# Electron shading in a long trench: fraction and voltage

## Statement

A long trench has width $w$, depth $d$ and aspect ratio $a=d/w$. Electrons enter its mouth isotropically, ions enter vertically, no field acts inside, and the walls absorb every electron that hits them. The fraction of the entering electrons that reaches the bottom is

$$F=\sqrt{1+a^2}-a .$$

A floating conductor that covers the bottom then settles above an unshaded floating conductor in the same plasma by

$$\Delta V=\frac{k_BT_e}{e}\ln\frac1F=\frac{k_BT_e}{e}\,\operatorname{arsinh}a .$$

The two forms of $\Delta V$ agree because $(\sqrt{1+a^2}-a)(\sqrt{1+a^2}+a)=1$, so that $1/F=\sqrt{1+a^2}+a=e^{\operatorname{arsinh}a}$.

For a model word-line slit with tungsten walls and a tungsten bottom, aspect ratio 10 and an assumed electron temperature $k_BT_e$ of 3 eV, $F$ is 0.0499 and $\Delta V$ is 8.99 V.

## Premises and conventions

- Potentials $\varphi$ are measured from the plasma, and $e>0$ is the elementary charge. Fluxes are numbers of particles per area and time.
- "Isotropic" means that the distribution of downward velocities at the mouth depends on speed alone.
- The slit is so long that its ends play no part. Its cross section is a rectangle.
- The sheath above the wafer is planar and collisionless, and it ends at the mouth plane. The plasma electrons are Maxwellian with temperature $T_e$.
- Ions carry one charge each. Their flux $\Gamma_i$ does not depend on the potential of the surface.
- No surface reflects or emits particles.
- The slit is taken as free of field: its walls and rim are held at the potential of the bottom, and space charge inside and penetration of the sheath field through the mouth are neglected. A guard source holds the walls and rim at this potential and takes no charge from the bottom. The insulating gaps between bottom and walls have zero width in the model.
- All conductors are tungsten with one common work function. Differences between conductor voltages therefore equal differences between surface potentials.

## The four-face model

The model has four faces: mouth $M$, bottom $B$, left wall $L$ and right wall $R$. Lengths are measured in units of $w$, so the faces have lengths $1,1,a,a$. Write $s=\sqrt{1+a^2}$ for the diagonal.

**Exchange lengths.** Imagine the cross section filled with an isotropic electron gas whose one-way flux through any line is $\Gamma$. Let $\Gamma G_{ij}$ be the number of electrons, per time and per length of slit, that start inward from face $i$ and next meet face $j$. Three rules follow.

1. Reversing all velocities leaves an isotropic gas unchanged, so $G_{ij}=G_{ji}$.
2. Every electron that starts from face $i$ meets some other face, so $\sum_j G_{ij}$ equals the length of face $i$.
3. A flat face sends nothing to itself, so $G_{ii}=0$.

In the actual slit the electrons enter through the mouth alone. They follow the same straight paths as the electrons that start from $M$ in the filled slit. Since the walls absorb, the fraction that reaches the bottom is $F=G_{MB}/1$.

**The missing equation.** Mirror symmetry makes all four mouth–wall and bottom–wall exchange lengths equal to one number $g$. The sum rules for the mouth and for a wall are

$$G_{MB}+2g=1,\qquad 2g+G_{LR}=a .$$

These are two equations for three unknowns. The third comes from an imaginary line $D$ from the lower end of the left wall to the right end of the mouth. Electrons cross it freely.

The mouth, the left wall and $D$ form a triangle. A triangle is convex, so it contains every straight path from the mouth to the left wall. Its mouth–wall exchange length is therefore the same $g$. The sum rules of the triangle are

$$g+G_{MD}=1,\qquad g+G_{LD}=a,\qquad G_{MD}+G_{LD}=s .$$

Adding the first two and subtracting the third gives

$$g=\frac{1+a-s}{2}.$$

The mouth rule then yields $G_{MB}=1-2g=s-a$, which is the stated $F$. The wall rule yields $G_{LR}=a-2g=s-1$.

**Complete solution.** In the order $M,B,L,R$ the exchange matrix is

$$G=\begin{pmatrix}0&s-a&g&g\\ s-a&0&g&g\\ g&g&0&s-1\\ g&g&s-1&0\end{pmatrix},$$

and its row sums are $1,1,a,a$. For aspect ratio 10 the entries are:

| Exchange | Closed form | Value in units of $w$ |
|---|---|---|
| mouth to bottom | $s-a$ | 0.0499 |
| mouth to one wall | $(1+a-s)/2$ | 0.475 |
| wall to wall | $s-1$ | 9.05 |

Of the electrons that enter, 4.99 percent reach the bottom and 47.5 percent land on each wall.

## Voltage of the floating bottom

**Electrons at the mouth.** Let $\Gamma_0$ be the electron flux from the plasma toward the wafer at the sheath edge. For $\varphi<0$ the sheath stops those electrons whose normal energy is below $-e\varphi$. With $u=-e\varphi/k_BT_e$ and the normal velocity $v$ in units of $\sqrt{k_BT_e/m_e}$, the transmitted share of the flux is

$$\int_{\sqrt{2u}}^{\infty}v\,e^{-v^2/2}\,dv=e^{-u}=e^{e\varphi/k_BT_e}.$$

Conservation of energy gives the distribution at the mouth as

$$f\propto\exp\!\left[-\frac{m_ev^2/2-e\varphi}{k_BT_e}\right],$$

where $v$ is now the full speed. Every downward velocity occurs there, because each one traces back to a faster downward motion at the sheath edge. The distribution thus depends on speed alone. The entering electrons are isotropic at every $\varphi<0$, and $F$ does not change as the conductor charges.

**Current balance.** All vertical ions that enter the mouth reach the bottom, which has the same width. The bottom, at potential $\varphi_b$, floats when its electron and ion currents cancel:

$$F\,\Gamma_0\,e^{e\varphi_b/k_BT_e}=\Gamma_i .$$

An unshaded conductor at potential $\varphi_0$ obeys

$$\Gamma_0\,e^{e\varphi_0/k_BT_e}=\Gamma_i .$$

Dividing the second equation by the first and taking the logarithm gives

$$\varphi_b-\varphi_0=\frac{k_BT_e}{e}\ln\frac1F=\Delta V .$$

The fluxes $\Gamma_0$ and $\Gamma_i$ have cancelled. The sign is positive because $F<1$ for $a>0$: the shaded conductor has to repel fewer electrons.

**Range.** The derivation used $\varphi_b<0$. With $r=\Gamma_i/\Gamma_0$ this means $F>r$, or

$$a<\frac{1-r^2}{2r}.$$

For an assumed flux ratio $r$ of 0.005 the bound on the aspect ratio is 100, and the slit with aspect ratio 10 satisfies it. Its potentials are:

| Conductor | Potential from the plasma (V) |
|---|---|
| unshaded, $\varphi_0$ | −15.9 |
| slit bottom, $\varphi_b$ | −6.90 |
| difference, $\Delta V$ | 8.99 |

## Comparison with the general statement

The four faces carry total currents and no information about position. The general description follows every direction and every point of the bottom, and its mean has to give the same $F$.

Let $\psi$ be the angle from the vertical within the cross section, and $\beta$ the angle out of the cross section. The solid angle is $\cos\beta\,d\beta\,d\psi$, and the normal velocity is proportional to $\cos\beta\cos\psi$. Since

$$\int_{-\pi/2}^{\pi/2}\cos^2\beta\,d\beta=\frac{\pi}{2},$$

and the integral over the whole hemisphere is $\pi$, the share of an unshaded flux between $\psi$ and $\psi+d\psi$ is $\tfrac12\cos\psi\,d\psi$.

A bottom point at distance $x$ from the left wall, in units of $w$, sees the mouth between two angles. Their sines have magnitudes $x/\sqrt{x^2+a^2}$ and $(1-x)/\sqrt{(1-x)^2+a^2}$, one on each side of the vertical. Without a field the distribution is constant along each straight path, so the local fraction of the unshaded flux is

$$F(x)=\frac12\left[\frac{x}{\sqrt{x^2+a^2}}+\frac{1-x}{\sqrt{(1-x)^2+a^2}}\right].$$

Both terms have the same integral over the bottom, hence

$$\int_0^1F(x)\,dx=\int_0^1\frac{x\,dx}{\sqrt{x^2+a^2}}=\sqrt{1+a^2}-a .$$

This is the four-face value for every $a$. The continuous description adds the profile:

| Position, aspect ratio 10 | Closed form | Local fraction |
|---|---|---|
| centre | $1/\sqrt{1+4a^2}$ | 0.04994 |
| edge | $1/(2\sqrt{1+a^2})$ | 0.04975 |
| mean | $\sqrt{1+a^2}-a$ | 0.04988 |

A single conductor across the bottom sums the current over $x$. Its voltage therefore depends on the mean alone, and the four-face model gives that voltage exactly.

## Consequences

**Dependence on aspect ratio.** At the same assumed electron temperature the formulas give:

| $a$ | $F$ | $e\Delta V/k_BT_e$ | $\Delta V$ (V) |
|---|---|---|---|
| 1 | 0.414 | 0.881 | 2.64 |
| 3 | 0.162 | 1.82 | 5.46 |
| 10 | 0.0499 | 3.00 | 8.99 |

For $a\to\infty$ the product $2aF=2a/(\sqrt{1+a^2}+a)$ tends to 1. For large $a$ within the range $a<(1-r^2)/(2r)$ the voltage therefore grows approximately as $(k_BT_e/e)\ln(2a)$, so a doubling that stays within this range adds about $(k_BT_e/e)\ln2$.

The voltage $\Delta V$ is plotted against the aspect ratio $a$ on a logarithmic axis, with $k_BT_e$ held at 3 eV, together with the approximation $(k_BT_e/e)\ln(2a)$. The full result lies clearly above the straight line of the approximation in shallow trenches and merges with it as $a$ grows.

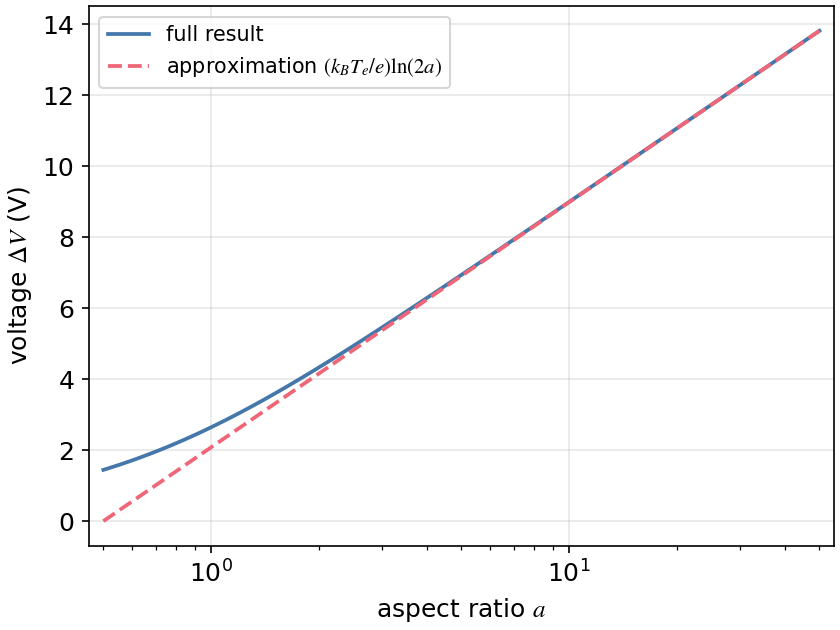

**Current of the guard.** At balance, $\Gamma_i/F$ electrons enter per mouth area and time, and the share $1-F$ lands on the walls. The walls thus collect $1/F-1$ electrons for each ion that enters the slit, which is 19.0 at aspect ratio 10. The guard source has to remove this charge. Without it the walls would charge negatively, since vertical ions do not reach them, and the premise of a field-free slit would be lost.

**Stress on a gate oxide.** Let the slit bottom connect to one tungsten electrode of a model oxide capacitor, and the unshaded conductor to the other. The oxide contains no charge and passes no current, so both current balances stay as they are and the oxide carries $\Delta V$. For an assumed thickness $t$ of 20 nm the field is 0.450 V/nm at aspect ratio 10.

If the field may not exceed $E_m$, inverting $\Delta V=E_mt$ gives the largest permitted aspect ratio:

$$a_m=\sinh\frac{eE_mt}{k_BT_e}.$$

With an assumed limit $E_m$ of 0.3 V/nm this is 3.63. The model slit with aspect ratio 10 exceeds it.